# Weighing a wave from its edge

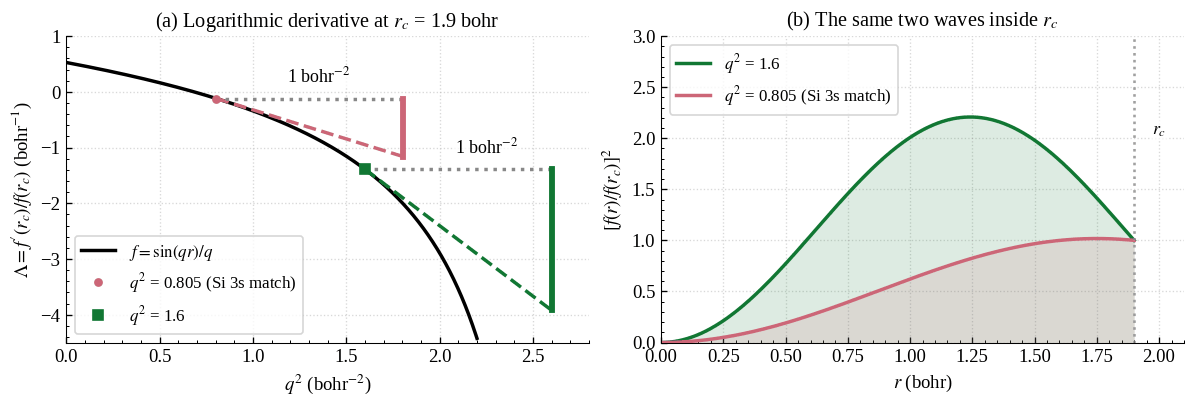

How much of a wave lies inside $r_c=1.9$ bohr? Take the green case, a free s wave $f=\sin(qr)/q$ with $q^2=1.6$ bohr$^{-2}$, and define

$$A=\int_0^{r_c}\left[\frac{f(r)}{f(r_c)}\right]^2dr .$$

**From the edge.** Take the wave equations $f''=-q^2f$ for two neighbouring $q^2$. Multiply each by the other's solution, subtract, and integrate from the origin to $r_c$. Dividing by both edge values and by the difference in $q^2$ gives, as that difference shrinks,

$$\frac{d\Lambda}{d(q^2)}=-A,\qquad \Lambda=\frac{f'(r_c)}{f(r_c)} .$$

In panel (a), the green dashed tangent runs for 1 bohr$^{-2}$, so the thick green bar measures $A$. Its ends lie near $-1.4$ and $-3.9$ bohr$^{-1}$. With each read to $\pm0.05$,

$$A=2.5\pm0.1\ \text{bohr}.$$

**From the interior.** In panel (b), $A$ is the whole area under the green curve. This curve is $H\sin^2(qr)$, with $H$ its maximum, so

$$A=\frac H2\left[r_c-\frac{\sin(2qr_c)}{2q}\right]\approx(1.15\ \text{bohr})\,H .$$

Read $H$ from the green crest and multiply. An error of $\pm0.05$ in $H$ shifts $A$ by only $\pm0.06$ bohr, and the product falls within the range found from the bar.

The response of the wave's edge to a change in $q^2$ thus gives its norm inside, relative to $f(r_c)^2$.